Dear colleague,

Two acoustic phonons can merge into one optical phonon only if the optical branch lies low enough to receive their combined energy. In a diatomic chain with equal nearest-neighbour springs and masses $M>m$, this process is ruled out when $M/m>4$. One assumption behind that number deserves your attention: the heavy atoms are coupled to each other through the light atoms between them, with no direct spring. Below I add that spring, derive the change in the threshold, and evaluate it for a chain with the mass ratio of boron arsenide, taken as $6.9$.

\section*{The chain and its conventions}

The unit cell has length $a$. Cell $n$ holds a heavy atom at $na$ with displacement $u_n$ and a light atom at $(n+\tfrac{1}{2})a$ with displacement $v_n$, both along the chain. Every nearest-neighbour spring has stiffness $\kappa>0$. A further spring of stiffness $G\ge 0$ joins each heavy atom to the next heavy atom on either side. I write
\begin{equation}
r=\frac{M}{m},\qquad g=\frac{G}{\kappa}.
\end{equation}
The familiar chain has $g=0$. Frequencies $\omega$ are angular and non-negative. The phonons have the sharp frequencies of the harmonic chain, and the process considered involves three phonons.

The equations of motion are
\begin{align}
M\ddot u_n&=\kappa(v_n+v_{n-1}-2u_n)+G(u_{n+1}+u_{n-1}-2u_n),\\
m\ddot v_n&=\kappa(u_{n+1}+u_n-2v_n).
\end{align}
Insert the waves
\begin{equation}
u_n=\frac{U}{\sqrt M}\,e^{i(qna-\omega t)},\qquad
v_n=\frac{V}{\sqrt m}\,e^{i[q(n+1/2)a-\omega t]} .
\end{equation}
The two light neighbours of a heavy atom contribute a factor $2\cos(qa/2)$, and the two heavy neighbours contribute $2\cos qa$. Since $2-2\cos qa=4\sin^2(qa/2)$, the amplitudes obey
\begin{equation}
\omega^2\begin{pmatrix}U\\V\end{pmatrix}
=\begin{pmatrix}
\dfrac{2\kappa+4Gs}{M} & -\dfrac{2\kappa c}{\sqrt{Mm}}\\
-\dfrac{2\kappa c}{\sqrt{Mm}} & \dfrac{2\kappa}{m}
\end{pmatrix}
\begin{pmatrix}U\\V\end{pmatrix},
\qquad c=\cos\frac{qa}{2},\quad s=\sin^2\frac{qa}{2}.
\label{eq:D}
\end{equation}
The smaller eigenvalue is $\omega_A^2(q)$, the acoustic branch. The larger one is $\omega_O^2(q)$, the optical branch.

\section*{Where the assumption enters}

Merging requires
\begin{equation}
\omega_A(q_1)+\omega_A(q_2)=\omega_O(q),\qquad
q_1+q_2=q+\frac{2\pi\ell}{a},
\label{eq:cons}
\end{equation}
with integer $\ell$. The first condition cannot be met if the lowest optical frequency exceeds twice the highest acoustic one, whatever the wave numbers are. So the argument needs the two frequencies that border the gap.

They follow from the matrix in \eqref{eq:D} without solving for its eigenvalues at every $q$. A diagonal element of a real symmetric matrix lies between its smallest and largest eigenvalue. Because $0\le s\le1$,
\begin{equation}
\omega_A^2(q)\le\frac{2\kappa+4Gs}{M}\le\frac{2\kappa+4G}{M},
\qquad
\omega_O^2(q)\ge\frac{2\kappa}{m}.
\label{eq:bounds}
\end{equation}
At the zone boundary, $q=\pi/a$, the off-diagonal elements vanish and $s=1$. The eigenvalues are then the two limiting values themselves. If $r>1+2g$, the heavy-atom value is the smaller one, and therefore
\begin{equation}
\omega_{A,\max}=\sqrt{\frac{2\kappa+4G}{M}},\qquad
\omega_{O,\min}=\sqrt{\frac{2\kappa}{m}} .
\label{eq:edges}
\end{equation}

The assumption $G=0$ enters at the first of these frequencies. In the acoustic mode at the zone boundary the light atoms stand still and neighbouring heavy atoms move in opposite directions. If one heavy atom is displaced by $\xi$, its next heavy neighbours are displaced by $-\xi$, so the two direct springs are each changed in length by $2\xi$ and together pull back with force $4G\xi$. In the optical mode at the same wave number the heavy atoms stand still, and the direct springs keep their length. The added stiffness thus raises the lower border of the gap and leaves the upper border in place.

\section*{The corrected threshold}

From \eqref{eq:edges},
\begin{equation}
\frac{\omega_{O,\min}}{\omega_{A,\max}}=\sqrt{\frac{r}{1+2g}} .
\label{eq:ratio}
\end{equation}
This ratio exceeds two when
\begin{equation}
\boxed{\,r>4(1+2g)=4+8g\,}
\label{eq:threshold}
\end{equation}
and the merger is then impossible. For $g=0$ the condition is $M/m>4$. The first correction to the threshold is $8g$, and the expression contains no higher powers of $g$. The frequency ratio itself does contain them; to first order,
\begin{equation}
\frac{\omega_{O,\min}}{\omega_{A,\max}}=\sqrt r\,\bigl[1-g+O(g^2)\bigr].
\label{eq:first}
\end{equation}

Condition \eqref{eq:threshold} is sufficient for exclusion. It makes no use of the wave-number condition in \eqref{eq:cons}, so you may ask whether the shift $8g$ belongs to the scattering process or merely to the bound. A particular merger answers this. Let both acoustic phonons have $q_1=q_2=\pi/a$. Their sum is $2\pi/a$, which is equivalent to $q=0$. There $s=0$ and $c=1$, and the eigenvalues of \eqref{eq:D} are zero and
\begin{equation}
\omega_O^2(0)=2\kappa\left(\frac1m+\frac1M\right).
\label{eq:centre}
\end{equation}
Energy conservation, $2\omega_{A,\max}=\omega_O(0)$, becomes after squaring and multiplication by $M/(2\kappa)$
\begin{equation}
4(1+2g)=1+r,\qquad\text{or}\qquad r=3+8g .
\label{eq:resonance}
\end{equation}
At this mass ratio both conservation laws are satisfied. Let $r_*$ be the smallest value above which no mass ratio permits a merger. Equations \eqref{eq:threshold} and \eqref{eq:resonance} enclose it:
\begin{equation}
3+8g\le r_*\le 4+8g .
\end{equation}
Both ends move by $8g$. The direct spring therefore shifts the whole interval that contains the kinematic threshold, in addition to shifting the convenient bound.

\section*{Size at the boron arsenide mass ratio}

For $r=6.9$ and $g=0$ the frequency ratio is $2.63$. Now take an assumed relative stiffness $g=0.1$. The sufficient threshold rises from 4 to $4.80$, an increase of $20\%$. The frequency ratio falls to $2.40$; the first-order formula \eqref{eq:first} gives $2.36$. The mass ratio still lies above the threshold, so the merger remains forbidden in this model.

A more telling measure is the unused part of the optical energy,
\begin{equation}
w=\frac{\omega_{O,\min}-2\omega_{A,\max}}{\omega_{O,\min}}
=1-2\sqrt{\frac{1+2g}{r}} .
\end{equation}
It is the fraction by which the most energetic acoustic pair falls short of the lowest optical phonon. The direct spring lowers it from $0.239$ to $0.166$, a loss of $30\%$ of the original margin. The conclusion survives, with less room for further changes.

The following values show how that room is used up. All non-zero stiffness ratios in the table are assumed, and the mass ratio is $6.9$ throughout.

\begin{center}
\begin{tabular}{ccc}
$g$ & threshold $4+8g$ & $\omega_{O,\min}/\omega_{A,\max}$\\ \hline
$0$ & $4$ & $2.63$\\
$0.1$ & $4.80$ & $2.40$\\
$0.2$ & $5.60$ & $2.22$\\
$0.4$ & $7.20$ & $1.96$
\end{tabular}
\end{center}

In the last row the ratio is below two. The range of acoustic pair energies then overlaps the optical branch, and the frequency argument alone no longer excludes the merger. For a given mass ratio, \eqref{eq:threshold} guarantees exclusion as long as
\begin{equation}
g<\frac{r-4}{8}=0.362 .
\end{equation}
The pair of zone-boundary phonons meets both conservation laws at
\begin{equation}
g=\frac{r-3}{8}=0.487 .
\end{equation}
Between these two stiffness ratios, the wave-number condition has to be examined together with the energies.

As $g$ grows, the horizontal line at the fixed mass ratio $r=6.9$ leaves the region of guaranteed exclusion at $g=0.362$ and meets the merger of the zone-boundary pair at $g=0.487$. The sloping lines show the two mass ratios $4+8g$ and $3+8g$ as functions of $g$. They stay parallel, so the strip that contains $r_*$ moves upward without changing its height.

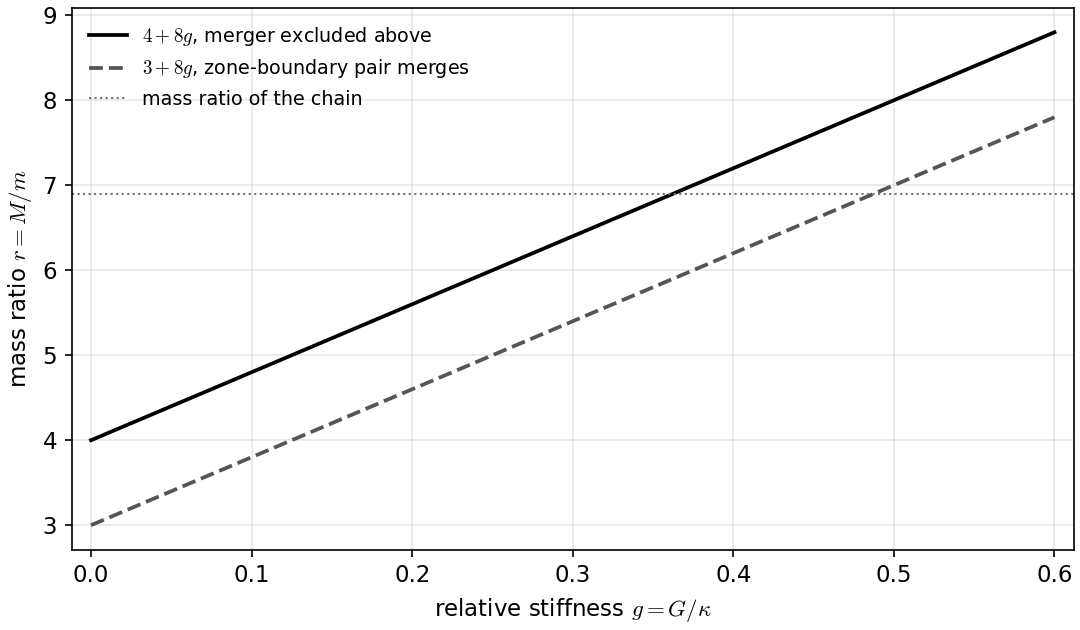

\section*{Other springs in the same argument}

Suppose the light atoms also have direct springs, of stiffness $H\ge0$, to the next light atoms. The lower diagonal element in \eqref{eq:D} becomes $(2\kappa+4Hs)/m$. It is still at least $2\kappa/m$, while the upper diagonal element is unchanged. Both bounds in \eqref{eq:bounds} survive, so $r>4+8g$ remains sufficient. A spring between light atoms cannot undo the exclusion that this condition provides.

The sign of $G$ matters as well. If $G$ is negative but the chain remains stable, the upper diagonal element is at most $2\kappa/M$. Then $\omega_A^2\le2\kappa/M$, and the original condition $r>4$ suffices.

\section*{What to extract from a measured dispersion}

Two frequencies determine $g$ within this model: the acoustic one at the zone boundary and the optical one at the zone centre. Define
\begin{equation}
y=\frac{\omega_A(\pi/a)}{\omega_O(0)} .
\end{equation}
Equations \eqref{eq:edges} and \eqref{eq:centre} give
\begin{equation}
y^2=\frac{1+2g}{1+r},\qquad
g=\frac{(1+r)y^2-1}{2} .
\label{eq:extract}
\end{equation}
This pair has a useful property. Springs between light atoms do not alter $\omega_O(0)$, because all light atoms move together there. They do not alter $\omega_A(\pi/a)$ either, because the light atoms are then at rest. The value of $g$ from \eqref{eq:extract} is therefore independent of $H$.

For the chain with $r=6.9$, the ratio is $y=0.356$ without the direct heavy-atom spring and $y=0.390$ with the assumed $g=0.1$. Substitution of \eqref{eq:extract} into \eqref{eq:threshold} turns the exclusion condition into
\begin{equation}
y<\frac{1}{2}\sqrt{\frac{r}{1+r}}=0.467 .
\end{equation}

A small error $\delta y$ at known mass ratio changes the extracted stiffness ratio by
\begin{equation}
\delta g=(1+r)\,y\,\delta y=(1+2g)\frac{\delta y}{y} .
\end{equation}
With an assumed relative error of $0.02$ in $y$ and $g=0.1$, the result is $\delta g=0.024$. The corresponding error in the threshold is $8\,\delta g=0.19$, compared with a correction of $8g=0.80$. Data of that precision would resolve the correction in this model. They would also tell you how much of the distance between the mass ratio and the original threshold of 4 is taken up by the coupling between heavy atoms: for the assumed value, $28\%$.